## Parallel pumping of a magnetic sphere: two routes to the threshold

**Student:** A field along a magnetization exerts no torque on it. How can $h\cos\omega_p t$, applied parallel to $\mathbf M$, excite spin waves?

**Lecturer:** It exerts no torque on the aligned part. If a weak spin wave is already present, the transverse components $m_x,m_y$ do feel a torque. The pump therefore amplifies what is there. Pairs $(\mathbf k,-\mathbf k)$ at half the pump frequency grow once $h$ exceeds

$$h_c=\frac{\omega_p\,\Delta H_k}{\omega_M\sin^2\theta_k},\qquad \Delta H_k=\frac{2\Gamma_k}{\gamma\mu_0}.$$

**Student:** Define everything before you prove it.

**Lecturer:** The static field and the equilibrium magnetization $M_s$ point along $z$, and $\gamma>0$ in $\dot{\mathbf M}=-\gamma\mu_0\,\mathbf M\times\mathbf H$. The wave vector makes the angle $\theta_k$ with $z$ and lies in the $xz$ plane. Amplitudes relax at the rate $\Gamma_k$, so energy relaxes at $2\Gamma_k$. I write $\omega_H=\gamma\mu_0H_i$ and $\omega_M=\gamma\mu_0M_s$, where $H_i$ is the internal field. For a sphere in an applied field $H_0$, $H_i=H_0-M_s/3$.

**Student:** Does the sphere also reduce the pump field inside?

**Lecturer:** The demagnetizing field changes only if the mean $M_z$ changes, and $M_z$ changes at second order in $m$. To linear order the pump inside is $h$, provided the sphere is insulating and small against the electromagnetic wavelength.

### The common starting point

**Lecturer:** Take a plane wave short against the sphere. Its magnetostatic field is $-\hat{\mathbf k}(\hat{\mathbf k}\cdot\mathbf m)$, with transverse part $-\sin^2\theta_k\,m_x$ along $x$. Exchange adds $-\lambda^2k^2\mathbf m$, where $\lambda$ is the exchange length. Crystal anisotropy is left out. With

$$\Omega=\omega_H+\omega_M\lambda^2k^2,\quad B=\omega_M\sin^2\theta_k,\quad \varepsilon=\gamma\mu_0h,$$

the equations linear in $m$ are

$$\dot m_x=-(\Omega+\varepsilon\cos\omega_pt)\,m_y-\Gamma m_x,$$
$$\dot m_y=(\Omega+B+\varepsilon\cos\omega_pt)\,m_x-\Gamma m_y.$$

Without the pump the solutions vary as $e^{-\Gamma t\pm i\omega_kt}$, with $\omega_k^2=\Omega(\Omega+B)$.

### Route one: coupled amplitudes

**Student:** Where does the pair come from? I see one wave vector.

**Lecturer:** From the fact that $\mathbf m$ is real. Let $x_k,y_k$ be the spatial Fourier amplitudes of $m_x,m_y$, so that $x_{-k}=x_k^*$ and $y_{-k}=y_k^*$. Rescale the ellipse to a circle:

$$X_k=\sqrt{\omega_k/\Omega}\;x_k,\qquad Y_k=\sqrt{\Omega/\omega_k}\;y_k.$$

With pump and damping off, $\dot X_k=-\omega_kY_k$ and $\dot Y_k=\omega_kX_k$. The combination $c_k=X_k-iY_k$ then varies as $e^{-i\omega_kt}$ and describes a wave running along $+\mathbf k$. The other combination is $X_k+iY_k=c_{-k}^*$, which belongs to the wave running along $-\mathbf k$.

**Student:** Now switch the pump on.

**Lecturer:** The rescaled equations become

$$\dot X_k=-\omega_kY_k-\varepsilon\cos\omega_pt\,\frac{\omega_k}{\Omega}Y_k-\Gamma X_k,$$
$$\dot Y_k=\omega_kX_k+\varepsilon\cos\omega_pt\,\frac{\Omega}{\omega_k}X_k-\Gamma Y_k.$$

Insert $X_k=(c_k+c_{-k}^*)/2$ and $Y_k=i(c_k-c_{-k}^*)/2$:

$$\dot c_k=-(i\omega_k+\Gamma)c_k-i\varepsilon\cos\omega_pt\left[\frac{2\Omega+B}{2\omega_k}\,c_k-\frac{B}{2\omega_k}\,c_{-k}^*\right].$$

The second coefficient comes from $\omega_k/\Omega-\Omega/\omega_k=B/\omega_k$. It vanishes for $B=0$, when the precession is circular. The coupling is thus a product of the ellipticity.

**Student:** There are two pump terms. Which one feeds the wave?

**Lecturer:** Set $c_{\pm k}=C_{\pm k}\,e^{-i\omega_pt/2}$ with slowly varying $C_{\pm k}$, and average over a pump period. The first term contains $\cos\omega_pt\,C_k$, whose average is zero. The second contains $\cos\omega_pt\,e^{i\omega_pt}\,C_{-k}^*$, whose average is $C_{-k}^*/2$. With $\delta=\omega_k-\omega_p/2$ and $V=\varepsilon B/(4\omega_k)$,

$$\dot C_k=-(\Gamma+i\delta)C_k+iVC_{-k}^*,$$
$$\dot C_{-k}^*=-(\Gamma-i\delta)C_{-k}^*-iVC_k.$$

For solutions $e^{\sigma t}$ the determinant gives $(\sigma+\Gamma)^2=V^2-\delta^2$. The larger root is positive when $V^2>\Gamma^2+\delta^2$. At resonance, $\delta=0$, this reads $V>\Gamma$. Setting $\omega_k=\omega_p/2$ in $V=\Gamma$ gives

$$\gamma\mu_0h_c=\frac{2\omega_p\Gamma}{\omega_M\sin^2\theta_k}.$$

Replacing $2\Gamma$ by $\gamma\mu_0\Delta H_k$ yields the stated threshold.

### Route two: an energy account

**Student:** That was a chain of substitutions, and a lost factor of two could hide in it. Can you get the result without rescaling or coupled amplitudes?

**Lecturer:** Yes, by comparing the power the pump supplies with the power the damping removes. Let two opposite waves at $\omega=\omega_p/2$ form the standing wave

$$m_x=a\cos(\omega t+\psi)\cos(\mathbf k\cdot\mathbf r),\quad m_y=b\sin(\omega t+\psi)\cos(\mathbf k\cdot\mathbf r).$$

The free equation for $\dot m_x$ requires $b=a\,\omega/\Omega$. The dipolar field stiffens motion along $x$, so $b>a$ whenever $B>0$.

**Student:** Why a standing wave? Would a single running wave not do?

**Lecturer:** The uniform pump acts on the spatial mean of $m_x^2+m_y^2$. For running waves of amplitudes $a_1$ and $a_2$ along $\pm\mathbf k$, the part of that mean oscillating at $2\omega$ is proportional to $a_1a_2$, while the stored energy is proportional to $a_1^2+a_2^2$. A single running wave gives zero, and the ratio is largest for $a_1=a_2$.

**Student:** Then write down the stored energy.

**Lecturer:** Zeeman, exchange and dipolar contributions, averaged over space, give the energy density

$$u=\frac{(\Omega+B)\,a^2\cos^2(\omega t+\psi)+\Omega\,b^2\sin^2(\omega t+\psi)}{4\gamma M_s}=\frac{(\Omega+B)a^2}{4\gamma M_s}.$$

The last step uses $\Omega b^2=(\Omega+B)a^2$. The loss per volume is $2\Gamma u$.

**Student:** And the gain?

**Lecturer:** Precession at fixed length shortens $M_z$ to $M_s-(m_x^2+m_y^2)/(2M_s)$ at second order. The pump energy that depends on the wave is therefore

$$w=\frac{\mu_0h\cos\omega_pt}{2M_s}\,\langle m_x^2+m_y^2\rangle_{\mathbf r}.$$

Undamped motion conserves the total energy except for its explicit time dependence, so the supplied power is the time average of $\partial w/\partial t$, taken at fixed $\mathbf m$. The spatial mean is

$$\langle m_x^2+m_y^2\rangle_{\mathbf r}=\tfrac14\left[a^2+b^2-(b^2-a^2)\cos(\omega_pt+2\psi)\right].$$

Multiplying by $-\omega_p\sin\omega_pt$ and averaging over time gives

$$P=-\frac{\omega_p\mu_0h\,(b^2-a^2)}{16M_s}\sin2\psi.$$

**Student:** The sign depends on $\psi$. The pump could just as well damp the wave.

**Lecturer:** For $\sin2\psi>0$ it does. The threshold belongs to the phase with the greatest gain, $2\psi=-\pi/2$. Damping also acts on $w$, but that contribution is a product of $\Gamma$ and $h$, and I keep first order in each. Use $b^2-a^2=a^2B/\Omega$ and set gain equal to loss:

$$\frac{\omega_p\mu_0h_c\,a^2B}{16M_s\Omega}=\frac{\Gamma(\Omega+B)a^2}{2\gamma M_s}.$$

The amplitude cancels, so the threshold does not depend on the size of the seed, as long as it is small. Solving for the field,

$$\gamma\mu_0h_c=\frac{8\Gamma\,\Omega(\Omega+B)}{\omega_pB}=\frac{8\Gamma\,\omega_k^2}{\omega_pB}=\frac{2\omega_p\Gamma}{\omega_M\sin^2\theta_k},$$

which is the threshold of route one.

### From one pair to the butterfly curve

**Student:** Many pairs have $\omega_k=\omega_p/2$. Which one goes unstable first?

**Lecturer:** The one with the lowest $h_c$. Let $\Delta H_k$ be independent of direction and not decrease with $k$. Write $s=\sin^2\theta_k$ and solve $\Omega(\Omega+\omega_Ms)=\omega_p^2/4$:

$$\Omega(s)=\tfrac12\left[\sqrt{\omega_M^2s^2+\omega_p^2}-\omega_Ms\right],\qquad \frac{d\Omega}{ds}=-\frac{\omega_M\Omega}{2\Omega+\omega_Ms}<0.$$

At fixed field a larger $s$ means a smaller $\Omega$, hence a smaller $k$. Both the factor $1/s$ and the linewidth then favour the largest available angle.

**Student:** So it is $90^\circ$ at every field?

**Lecturer:** As long as $k^2\ge0$ there. That requires $\omega_H\le\Omega(1)$, or equivalently $\sqrt{\omega_H(\omega_H+\omega_M)}\le\omega_p/2$. On this lower wing

$$h_c=\frac{\omega_p}{\omega_M}\,\Delta H_k,\qquad \lambda^2k^2=\frac{\Omega(1)-\omega_H}{\omega_M}.$$

Raising the field lowers $k$. The threshold falls if $\Delta H_k$ grows with $k$, and stays flat if $\Delta H_k$ is constant.

**Student:** And past that field?

**Lecturer:** Waves at $90^\circ$ lie above $\omega_p/2$ for every $k$. The largest angle left belongs to $k\to0$, meaning that $k$ no longer matters in $\Omega$ and $\Delta H_k$ while the wave is still short against the sphere. Then

$$\sin^2\theta_k=\frac{\omega_p^2/4-\omega_H^2}{\omega_H\omega_M},\qquad h_c=\Delta H_0\,\frac{\omega_p\,\omega_H}{\omega_p^2/4-\omega_H^2}.$$

This upper wing rises with field and diverges as $\omega_H\to\omega_p/2$. The two wings meet at $\omega_H=\Omega(1)$.

### Numbers for a model sphere

**Student:** Put in a pump at 9.4 GHz.

**Lecturer:** I take a model garnet sphere whose material parameters are all assumed: a $g$ factor of 2 with $\gamma=g\mu_B/\hbar$, $\mu_0M_s=$ 180 mT, $\lambda=$ 20 nm, and $\Delta H_k=\Delta H_0(1+\ell k)$ with $\mu_0\Delta H_0=$ 0.02 mT and $\ell=$ 10 nm. Then $\omega_M/2\pi=$ 5.04 GHz, and the pairs oscillate at 4.70 GHz.

The wings meet at an internal field of 101 mT, which is an applied field of 161 mT. The threshold there is $\mu_0h_c=$ 0.0373 mT. The upper wing ends at an applied field of 228 mT.

The applied field $\mu_0H_0$ is varied in the plot of the lowest threshold, with the pump fixed at 9.4 GHz, $\mu_0M_s=$ 180 mT, $\lambda=$ 20 nm and $\mu_0\Delta H_0=$ 0.02 mT. For $\ell=$ 10 nm the threshold falls along the lower wing to its minimum where the wings meet, then rises ever more steeply. For a constant linewidth, $\ell=0$, the lower wing is flat and the upper wing is unchanged.

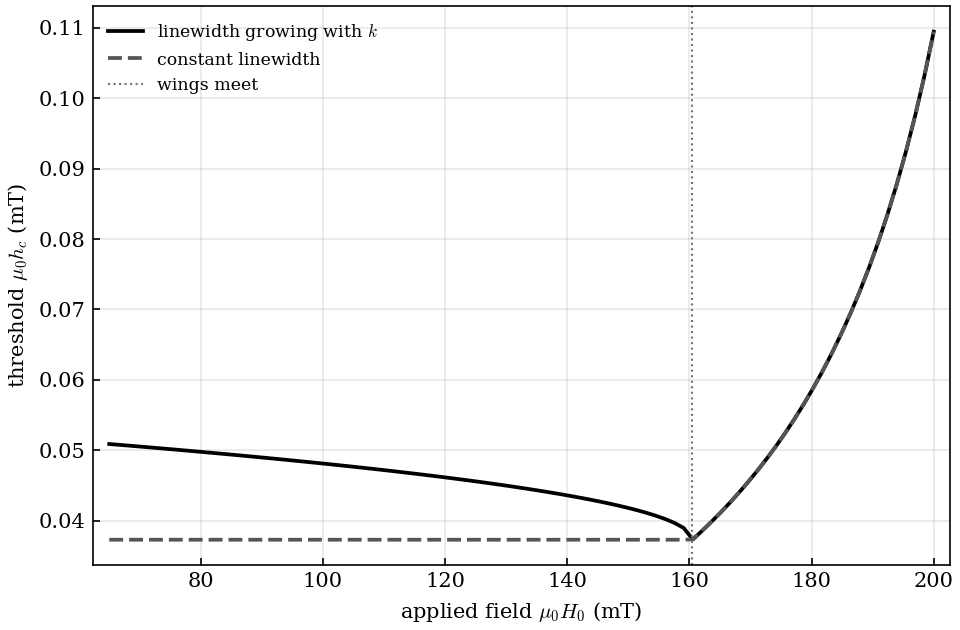

| Applied $\mu_0H_0$ (mT) | First unstable angle (degrees) | Wavelength (nm) | $\mu_0h_c$ (mT) |
|---|---|---|---|
| 80 | 90 | 188 | 0.0498 |
| 120 | 90 | 265 | 0.0462 |
| 180 | 53.0 | limit $k\to0$ | 0.0584 |
| 210 | 27.3 | limit $k\to0$ | 0.177 |

**Student:** Both routes treated the pump as weak. Is it weak here?

**Lecturer:** At the last field in the table $\gamma\mu_0h_c/\omega_p$ is 5.27 × 10⁻⁴, and at the meeting point $\Gamma/\omega_p$ is 2.98 × 10⁻⁵. Closer to the divergence $h_c$ grows without bound, so the weak-pump premise fails before the end of the wing.

### What each route assumes

**Student:** Which premises do the routes share?

**Lecturer:** Both use a uniformly magnetized insulating sphere, plane waves short against it, terms linear in $m$ in the equations of motion, equal relaxation $\Gamma$ of both transverse components, and first order in the pump. The butterfly curve adds the premise about $\Delta H_k$.

**Student:** And where do they differ?

**Lecturer:** Route one assumes that the amplitudes change little during a pump period, so that averaging is allowed. It does not assume the phase or equal amplitudes of the two waves. The growing solution supplies both, and the detuned threshold $V^2=\Gamma^2+\delta^2$ comes with it.

Route two assumes resonance from the start and keeps the free precession ellipse under pumping. It chooses equal amplitudes and the phase by maximizing the gain. It needs the energy and the length constraint on $\mathbf M$, but no equation for the slow amplitudes. In exchange it shows where the power enters: $M_z$ oscillates at $2\omega_k=\omega_p$ because the ellipse has unequal axes.